Dear colleague,

Measuring a random fraction $p$ of the wafers from a copper plating step, and holding the recipe whenever a reading is missing, leaves the stable range of the loop gain $k$ unchanged and multiplies the thickness variance by $1/p$. For error-free readings that arrive before the next wafer is plated, the loop is mean-square stable if and only if $0<k<2$, at any $p>0$. The variance then tends to

$$V=\frac{v}{p\,k(2-k)},\tag{1}$$

where $v$ is the variance of one step of the random-walk disturbance. Its minimum is $v/p$, at $k=1$. I derive this first by a balance of second moments from wafer to wafer, and then by counting the corrections that each step of the disturbance receives.

## The loop and its premises

Number the wafers $t=0,1,2,\dots$ in the order of plating. Let $y_t$ be the copper thickness on wafer $t$ minus its target, and $u_t$ the plating time minus its nominal value. The initial deviation $y_0$ is a fixed number, and $E$ denotes the expectation. There are four premises.

**P1. Linear process.** The deviation is $y_t=d_t+bu_t$. Here $b>0$ is a constant plating rate and $d_t$ is the deviation that the wafer would have at the nominal time. No limit is placed on $u_t$.

**P2. Random-walk disturbance.** The disturbance obeys $d_{t+1}=d_t+w_{t+1}$. The steps $w_t$ are independent, with mean zero and variance $v>0$. One step occurs per wafer, whether or not that wafer is measured.

**P3. Independent sampling.** A flag $\gamma_t$ equals 1 if wafer $t$ is measured and 0 otherwise. The flags are independent of one another and of all the steps, and each equals 1 with probability $p$, where $0<p\le1$. I call the sequence of flags the record.

**P4. Correct or hold.** A reading gives $y_t$ without error, before the recipe for wafer $t+1$ is set. The controller uses a fixed weight $\lambda$ and a fixed estimate $\hat b>0$ of the rate:

$$u_{t+1}=u_t-\gamma_t\,\frac{\lambda}{\hat b}\,y_t .$$

Subtracting P1 for wafer $t$ from P1 for wafer $t+1$ gives $y_{t+1}-y_t=w_{t+1}+b(u_{t+1}-u_t)$. With P4 this becomes

$$y_{t+1}=(1-k\gamma_t)\,y_t+w_{t+1},\qquad k=\frac{\lambda b}{\hat b}.\tag{2}$$

The loop gain $k$ is thus the fraction of a measured deviation that the correction removes, and it includes any error in the estimated rate. Both derivations start from (2).

Write $m_t=E[y_t^2]$, the average being taken over steps and records. It refers to wafer $t$ whether measured or not. I call the loop mean-square stable if $m_t$ tends to a finite limit that does not depend on $y_0$.

## First route: a balance of second moments

Square (2):

$$y_{t+1}^2=(1-k\gamma_t)^2y_t^2+2(1-k\gamma_t)\,y_t\,w_{t+1}+w_{t+1}^2 .$$

The deviation $y_t$ is a function of $y_0$, the steps $w_1,\dots,w_t$ and the flags $\gamma_0,\dots,\gamma_{t-1}$. The new step $w_{t+1}$ is independent of these and of $\gamma_t$, and its mean is zero, so the middle term has expectation zero. The last term has expectation $v$. Since a flag is 0 or 1, $\gamma_t^2=\gamma_t$, and therefore

$$(1-k\gamma_t)^2=1-k(2-k)\gamma_t .$$

Taking expectations gives the balance

$$m_{t+1}=m_t-k(2-k)\,E[\gamma_t y_t^2]+v.\tag{3}$$

By P3 the flag $\gamma_t$ is independent of everything from which $y_t$ is built. Hence $E[\gamma_ty_t^2]=p\,m_t$, and the balance closes:

$$m_{t+1}=a\,m_t+v,\qquad a=1-pk(2-k).\tag{4}$$

The same coefficient can be written $a=(1-p)+p(1-k)^2$, which shows that $a\ge0$. For $a\ne1$, the recursion has the fixed point $v/(1-a)$, and the distance from that point is multiplied by $a$ at each wafer:

$$m_t=\frac{v}{1-a}+a^t\left(y_0^2-\frac{v}{1-a}\right).\tag{5}$$

Because $p>0$, the sign of $1-a$ is the sign of $k(2-k)$. There are three cases.

- For $0<k<2$ we have $0\le a<1$. The second term of (5) vanishes as $t\to\infty$, and $m_t\to v/[pk(2-k)]$ for every $y_0$.
- For $k=0$ or $k=2$ we have $a=1$. Then (4) gives $m_t=y_0^2+vt$, which is unbounded.
- For $k<0$ or $k>2$ we have $a>1$. The bracket in (5) is positive, and $m_t$ grows geometrically.

This establishes the stable range. To identify the limit as a variance, take the expectation of (2) itself:

$$E[y_{t+1}]=(1-pk)\,E[y_t].$$

In the stable range $0<pk<2$, so the mean tends to zero and the limit of $m_t$ is the variance (1). Finally, $k(2-k)=1-(1-k)^2$ gives

$$V-\frac vp=\frac vp\,\frac{(1-k)^2}{k(2-k)},$$

which is zero at $k=1$ and positive elsewhere in the range. This completes the first derivation.

The mean decays throughout $0<k<2/p$, a wider interval than the stable range when $p<1$. The difference comes from the identity

$$a=(1-pk)^2+k^2p(1-p).$$

The first term is the square of the factor that acts on the mean, and the second is the variance of the random gain $k\gamma_t$. Replacing the flag by its average $p$ would drop the second term and misplace the stability boundary at $2/p$.

## Second route: counting the corrections of each step

Here I fix the record, solve for the deviation, and average over records last. Put $s=1-k$ and $q=s^2$, with the convention $0^0=1$.

For a fixed record, (2) is linear, so the contributions of the separate steps add. A step $w_i$ appears in full in $y_i$. On passing from one wafer to the next, its contribution is multiplied by $s$ if the earlier wafer was measured and by 1 if it was not. Looking back from wafer $t$, let

$$N_j=\gamma_{t-1}+\gamma_{t-2}+\dots+\gamma_{t-j},\qquad N_0=0,$$

count the measured wafers among the preceding $j$. The step $w_{t-j}$ has been corrected $N_j$ times, and so

$$y_t=s^{N_t}y_0+\sum_{j=0}^{t-1}s^{N_j}\,w_{t-j}.\tag{6}$$

For example, if wafers 0 and 2 are measured and wafers 1, 3 and 4 are missed,

$$y_5=(w_5+w_4+w_3)+s\,(w_2+w_1)+s^2y_0 .$$

The steps fall into blocks, and all steps in one block carry the same power of $s$.

The steps are independent of the record, so with the record fixed they still have mean zero and variance $v$ and are uncorrelated. All cross terms in the square of (6) average to zero, leaving

$$E[y_t^2\mid\text{record}]=q^{N_t}y_0^2+v\sum_{j=0}^{t-1}q^{N_j}.\tag{7}$$

If $q\ge1$, each term of the sum is at least 1. Then $m_t\ge vt$, whatever the record, and the loop is unstable. This disposes of $k\le0$ and $k\ge2$.

Now let $q<1$, which is the interval $0<k<2$. Read backward from wafer $t-1$, the flags have the same statistics for every $t$. We may therefore compute the average of (7) from one infinite sequence of flags, using its first $t$ members for wafer $t$.

Cut this backward sequence after each measured wafer. Let $G_0$ be the number of flags up to and including the first 1, let $G_1$ be the number of further flags up to and including the second 1, and so on. In the example, $G_0=3$ and $G_1=2$. A block has length $g$ when $g-1$ misses are followed by one measurement, so

$$\Pr(G_n=g)=p(1-p)^{g-1},\qquad g=1,2,\dots$$

For $p>0$ these probabilities sum to 1, so every block is finite with probability 1. Differentiating the geometric series gives $\sum_{g\ge1}gx^{g-1}=(1-x)^{-2}$ for $|x|<1$, and with $x=1-p$,

$$E[G_n]=\frac1p.\tag{8}$$

The count $N_j$ equals 0 for the first $G_0$ values of $j$, equals 1 for the next $G_1$ values, and in general equals $n$ for $G_n$ values. The terms of the sum in (7) are non-negative and can be regrouped by the number of corrections:

$$\sum_{j=0}^{\infty}q^{N_j}=\sum_{n=0}^{\infty}G_n\,q^n .$$

The partial sums increase with $t$, so the monotone convergence theorem allows the limit and the expectation to be exchanged.

The initial deviation drops out. Since the blocks are finite, $N_t\to\infty$ with probability 1. The factors $q^{N_t}$ and $|s|^{N_t}$ then tend to zero while staying at most 1, and by dominated convergence their expectations tend to zero too. This removes the first term of (7) and also shows, from (6), that the mean of $y_t$ vanishes in the limit. The variance therefore tends to

$$V=v\sum_{n=0}^{\infty}E[G_n]\,q^n.\tag{9}$$

Inserting (8) and summing the geometric series,

$$V=\frac vp\,\frac1{1-(1-k)^2}=\frac{v}{p\,k(2-k)} .$$

The term $n=0$ of (9) equals $v/p$ at any gain. The other terms are non-negative and vanish together if and only if $q=0$, so the minimum is $v/p$ at $k=1$. This completes the second derivation.

The term $n=0$ also bounds other controllers. The latest $G_0$ steps occurred after the last measured wafer, so no available reading contains them. For a fixed record they are independent of any recipe computed from earlier readings, and they add $vG_0$ to the mean square. Under P1 to P3, no rule based on earlier readings and flags can have a limiting mean square below $v/p$.

## Numbers for a model plating cell

Let 80 percent of the wafers be measured, so that $p$ = 0.8, and take an assumed root-mean-square step of $\sqrt v$ = 2 nm. The following values, from (1) and (4), belong to this model cell.

| $k$ | $a$ | $V/v$ | $\sqrt V$ (nm) | $\sqrt V$ with every wafer measured (nm) |
|---|---|---|---|---|
| 0.2 | 0.712 | 3.47 | 3.73 | 3.33 |
| 0.5 | 0.400 | 1.67 | 2.58 | 2.31 |
| 1 | 0.200 | 1.25 | 2.24 | 2 |
| 1.5 | 0.400 | 1.67 | 2.58 | 2.31 |
| 1.9 | 0.848 | 6.58 | 5.13 | 4.59 |

At every stable gain the missing readings raise the standard deviation by the same 11.8 percent. Gains $k$ and $2-k$ give the same variance, because they give the same $q$.

Suppose you require a standard deviation of at most $\sigma_{\max}$ = 2.5 nm. By (1) this means

$$(1-k)^2\le1-\frac{v}{p\,\sigma_{\max}^2}.$$

A solution exists when $p\ge v/\sigma_{\max}^2$, which is 0.640 here. At the given measured fraction, the gain may lie between 0.553 and 1.45.

Compared with measuring every wafer, measuring a fraction $p$ = 0.8 or 0.64 raises $\sqrt V$ by the same factor $1/\sqrt p$ at every gain, as the plot of (1) for $\sqrt v$ = 2 nm shows. All three curves have their minimum at $k=1$ and climb steeply toward $k=0$ and $k=2$. The curve for the model cell lies below $\sigma_{\max}$ = 2.5 nm between the two marked gains, while the curve for $p$ = 0.64 only touches that limit at $k=1$.

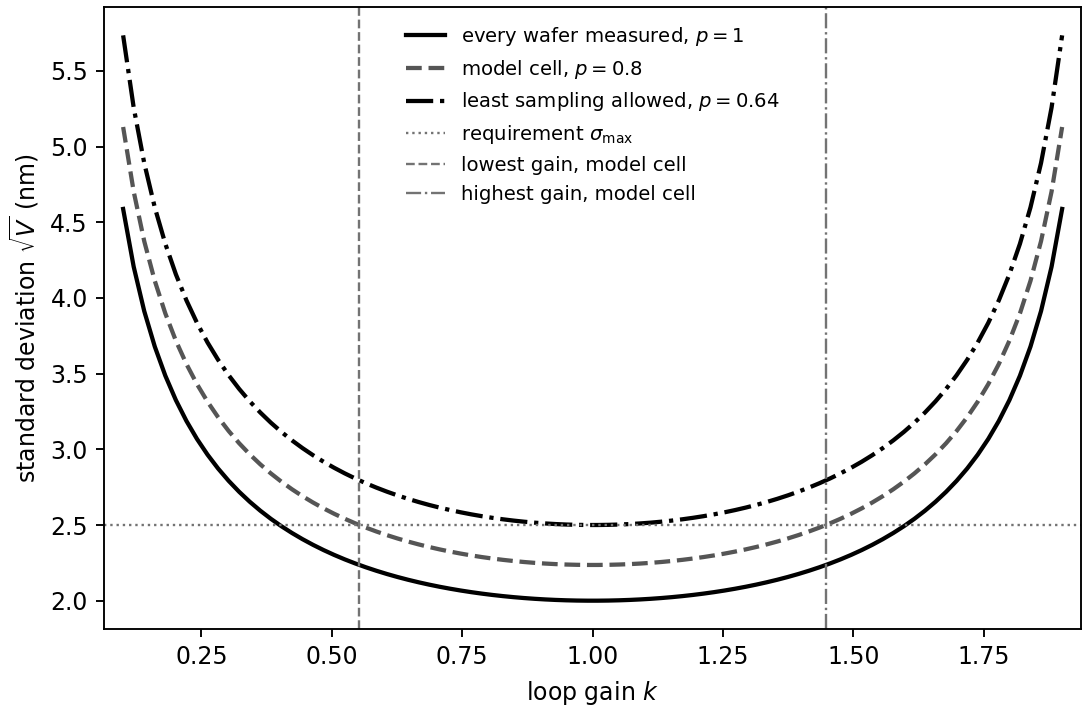

For an error in the rate, take the assumed values $\lambda$ = 1, $\hat b$ = 10 nm/s and $b$ = 12 nm/s. Then $k$ = 1.20, and the variance is 1.04 times its minimum. With this controller the loop is stable for true rates below $2\hat b/\lambda$ = 20 nm/s, at any $p>0$.

## What each route assumes

### The first route

The balance (3) needs a new step of mean square $v$ whose mean is zero given the past, including the latest flag. Closing it to (4) needs one more property: given $y_t$, wafer $t$ is measured with probability $p$. Full independence of the steps was not used. Their variance may, for instance, be $v_1$ after a measured wafer and $v_0$ after a missed one, and (1) then holds with $v=pv_1+(1-p)v_0$.

Without the closing property, (3) still gives a result. Let the choice of wafers depend on earlier flags or on the deviation itself. Suppose that $0<k<2$, that $m_t$ has a finite limit, and that the probability of measurement tends to $p>0$. Then $m_{t+1}-m_t\to0$, and (3) forces $E[\gamma_ty_t^2]\to v/[k(2-k)]$. Dividing by the probability of measurement gives

$$E[y_t^2\mid\gamma_t=1]\to\frac{v}{p\,k(2-k)}.\tag{10}$$

The measured wafers thus obey (1) under any such sampling rule. The closing property is what extends the formula to the unmeasured ones. Agreement of your readings with (1) therefore does not establish the variance of the whole output.

### The second route

Equation (7) needs steps that have mean zero and variance $v$, and are uncorrelated, when the entire record is given. It therefore does not cover sampling that responds to the deviations, or the step variances $v_1$ and $v_0$ above. On the other hand, independence among the flags entered through the block lengths alone. Equation (9) holds for any stationary record that is independent of the steps and has blocks of finite mean length.

To use this freedom, let the readings be lost in outages. Take a stationary two-state Markov chain in which a measured wafer is followed by a miss with probability $\alpha$, and a miss by a measured wafer with probability $1/\ell$. An outage then has a geometric length with mean $\ell\ge1$. For a measured fraction $0<p<1$, stationarity requires

$$p\,\alpha=\frac{1-p}{\ell},$$

with $\alpha\le1$. This is the condition of detailed balance, so the chain has the same transition probabilities when read backward.

Wafer $t-1$ is missed with probability $1-p$, and in that case the backward reading passes $\ell$ misses on average before it reaches a measured wafer. Hence $E[G_0]=1+(1-p)\ell$. Each later block starts next to a measured wafer and meets an outage with probability $\alpha$, so $E[G_n]=1+\alpha\ell=1/p$ for $n\ge1$. Equation (9) becomes

$$V_{\text{out}}=\frac{v}{p\,k(2-k)}+v(1-p)\left(\ell-\frac1p\right).\tag{11}$$

Independent sampling is the case $\ell=1/p$, where (11) reduces to (1). The added term does not contain $k$, so the best gain is still 1, and the argument from (7) still gives the stable range $0<k<2$.

In the model cell at $k=1$, outages with an assumed mean length of 10 wafers raise the standard deviation of the whole output from 2.24 nm to 3.46 nm. By (10), the measured wafers still show 2.24 nm. If instead no two misses are adjacent, so that $\ell=1$, the whole output has a standard deviation of 2.19 nm, below the value for independent sampling.

### Both routes

Neither route assumes a Gaussian distribution, and Gaussian steps do not make the output Gaussian when $p<1$. At $k=1$ the limiting deviation is the sum of $G_0$ steps, so for Gaussian steps its fourth moment is $3v^2E[G_0^2]$. Under P3, a second differentiation of the geometric series gives $E[G_0^2]=(2-p)/p^2$. The fourth moment divided by $V^2$ is then $3(2-p)$, which is 3.60 in the model cell, against 3 for a Gaussian.

Both routes use the error-free reading of P4. Let each reading instead carry an error $e_t$ of mean zero and variance $r>0$, independent of the other errors, the steps and the flags. Equation (2) gains the term $-k\gamma_te_t$. In the first route this replaces $v$ by $v+pk^2r$ in (4). In the second, each measured wafer supplies one error, which later corrections reduce, adding $k^2r\sum_{n\ge0}q^n$ to (9). Either way, the variance of the true thickness is

$$V_r=\frac{v+pk^2r}{p\,k(2-k)},\qquad 0<k<2 .$$

Its derivative is

$$\frac{dV_r}{dk}=\frac{2\,(prk^2+vk-v)}{p\,k^2(2-k)^2},$$

which changes sign from negative to positive at

$$k_*=\frac{2}{1+\sqrt{1+4pr/v}}<1 .$$

Using $prk_*^2=v(1-k_*)$, the minimum is $v/(pk_*)$. With an assumed reading error of $\sqrt r$ = 3 nm, the model cell has $k_*$ = 0.518 and a standard deviation of 3.11 nm, against 3.74 nm at $k=1$. The optimum at $k=1$ thus rests on $r=0$.

Both routes also use the timing in P4. If each reading arrives one wafer late, the loop at $p=1$ becomes $y_{t+1}=y_t-ky_{t-1}+w_{t+1}$. The roots of its characteristic equation $z^2-z+k=0$ have product $k$, so for $k\ge1$ at least one has modulus 1 or more. The contribution of a single disturbance step then fails to decay, and the variance grows without bound. The range $0<k<2$ thus rests on each reading being available before the next wafer is plated.